How the etch per cycle of a compound responds to its removal fractions

Model and steady state

A compound is etched in identical cycles of modification and removal. Its surface is modelled as one well-mixed layer holding a fixed number N of atoms per area. Each cycle removes a fraction p_i of the layer's atoms of element i, where 0 < p_i ≤ 1 and p_i is independent of composition. The layer is then refilled from a uniform bulk with atomic fractions x_i > 0. There is no redeposition and no other exchange with the bulk.

Let y_i be the atomic fractions in the layer just before removal. The loss per area in that cycle is R = N Σ_j p_j y_j, and the next cycle starts from

y_i′ = (1 − p_i) y_i + x_i Σ_j p_j y_j.  (1)

The matrix of this linear map, (1 − p_j)δ_ij + x_i p_j, has positive entries and columns that sum to one. By the Perron–Frobenius theorem, every initial composition converges to the same steady state. Setting y_i′ = y_i gives N p_i y_i = x_i R, so the elements leave in their bulk proportions. With Σ_i y_i = 1,

R = N/S,  y_i = (x_i/p_i)/S,  S = Σ_j x_j/p_j.  (2)

Thus R/N is the harmonic mean of the p_i, weighted by the bulk fractions. The etch per cycle is d = R/n, where n is the bulk atomic density. Since y_i/x_i = 1/(p_i S), the element hardest to remove is enriched by the largest factor.

Question

For InᵤGa₁₋ᵤAs the bulk fractions are x_In = u/2, x_Ga = (1 − u)/2 and x_As = 1/2. Take u = 0.53 and assume the model parameters p_In = 0.2, p_Ga = 0.5, p_As = 0.8, N = 10¹⁵ cm⁻² and n = 4 × 10²² cm⁻³. All numerical results below belong to this model. Equation (2) gives S = 2.42, d = 0.103 nm and

y_In = 0.548,  y_Ga = 0.194,  y_As = 0.258.

Starting each time from this state, with N and n fixed, predict the sign and size of the change in the steady etch per cycle when:

(a) one of the three p_i is multiplied by k = 1.2;
(b) all three are multiplied by k;
(c) p_In is halved;
(d) u is raised to 0.7 or lowered to 0.1;
(e) p_In is lowered by ε = 0.05 and p_As is raised by uε.

Prediction by reasoning

Differentiating (2) gives

∂ ln R/∂ ln p_i = y_i.  (3)

The controlling element, defined as the one to whose removal fraction R is most sensitive, is therefore the one with the largest x_i/p_i. It need not have the smallest p_i.

(a) The etch rises, to first order by ΔR/R = y_i(k − 1). Indium gives the largest gain. Arsenic comes second although it is easier to remove than gallium, because its greater abundance makes its term in S larger.

(b) Every term of S is divided by k. Hence R rises by the factor k and the surface composition is unchanged.

(c) The etch falls, to first order by the fraction y_In/2. The indium term in S doubles, so indium accumulates further.

(d) Raising u replaces gallium by an element that is harder to remove. To first order,

ΔR/R = −(1/p_In − 1/p_Ga) Δu/(2S),

so the indium-rich alloy etches more slowly and the indium-poor alloy faster.

(e) This change preserves the arithmetic mean Σ_i x_i p_i, and with it the loss from a surface of bulk composition. The harmonic mean does change. To first order,

ΔR/R = −ε x_In (1/p_In² − 1/p_As²)/S,

which is negative because p_In < p_As.

Calculation

Let an asterisk mark the new steady state. Multiplying a single p_i by k multiplies S by 1 − y_i + y_i/k, so

R*/R = 1/(1 − y_i + y_i/k).  (4)

This covers (a) and, with k = 1/2, (c). For the other cases R*/R = S/S*, with S* evaluated from the changed inputs.

Change | First-order ΔR/R (%) | Full ΔR/R (%) | d* (nm) | y_In*
(a) p_In raised | +11.0 | +10.0 | 0.114 | 0.502
(a) p_Ga raised | +3.9 | +3.3 | 0.107 | 0.566
(a) p_As raised | +5.2 | +4.5 | 0.108 | 0.572
(b) all raised | +20.0 | +20.0 | 0.124 | 0.548
(c) p_In halved | -27.4 | -35.4 | 0.0668 | 0.708
(d) u raised | -10.5 | -9.5 | 0.0935 | 0.654
(d) u lowered | +26.7 | +36.3 | 0.141 | 0.141
(e) wider spread | -12.8 | -14.8 | 0.0880 | 0.622

Every sign agrees with the prediction. In (c), equation (4) gives a fractional loss y_In/(1 + y_In), which exceeds the first-order estimate because y_In < 1. This loss develops over successive cycles. In the first cycle after the change the layer still has its old composition, at which indium supplied the fraction x_In of the removed atoms. The etch therefore drops at once by x_In/2 = 13.25%, and the loss approaches 35.4% as the layer reaches its new, more indium-rich composition.

The indium curve bends below its first-order line on both sides of k = 1, so the estimate overstates gains and understates losses. The plot shows the steady ΔR/R against the factor k, with u = 0.53 and N fixed, starting from p_In = 0.2, p_Ga = 0.5 and p_As = 0.8. Of the single removal fractions p_In has the largest effect and p_Ga the smallest, and only scaling all three together gives the proportional response ΔR/R = k − 1.

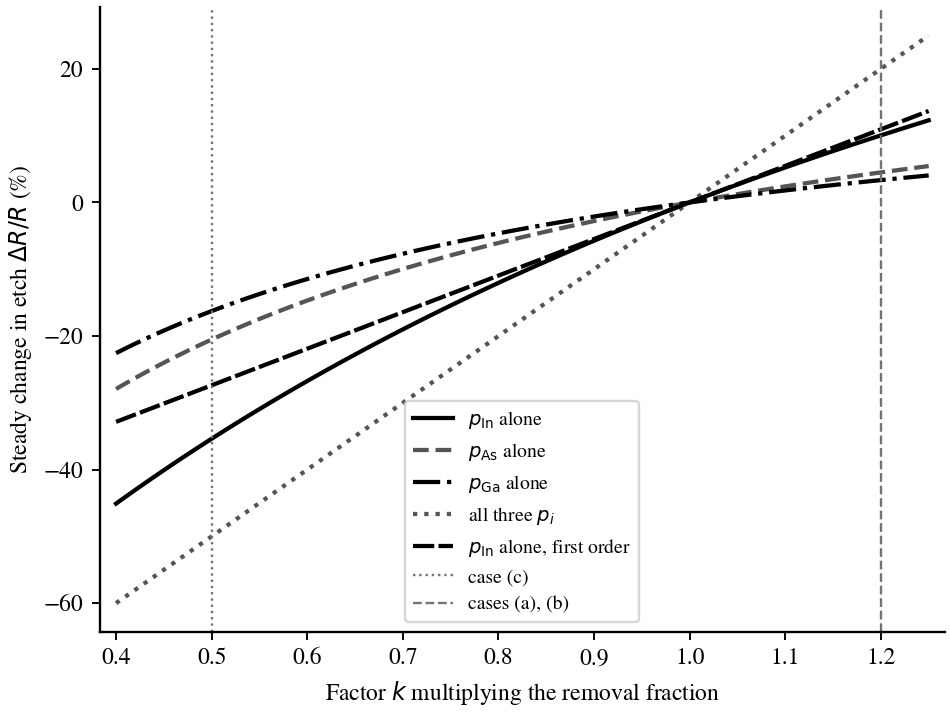

In (d), lowering u also transfers control. The indium term in S is the largest when u exceeds both p_In/(p_In + p_Ga) and p_In/p_As, which here means u > 0.286. At u = 0.1 indium is still enriched, by a factor of 2.82, but gallium controls the etch, with y_Ga* = 0.507.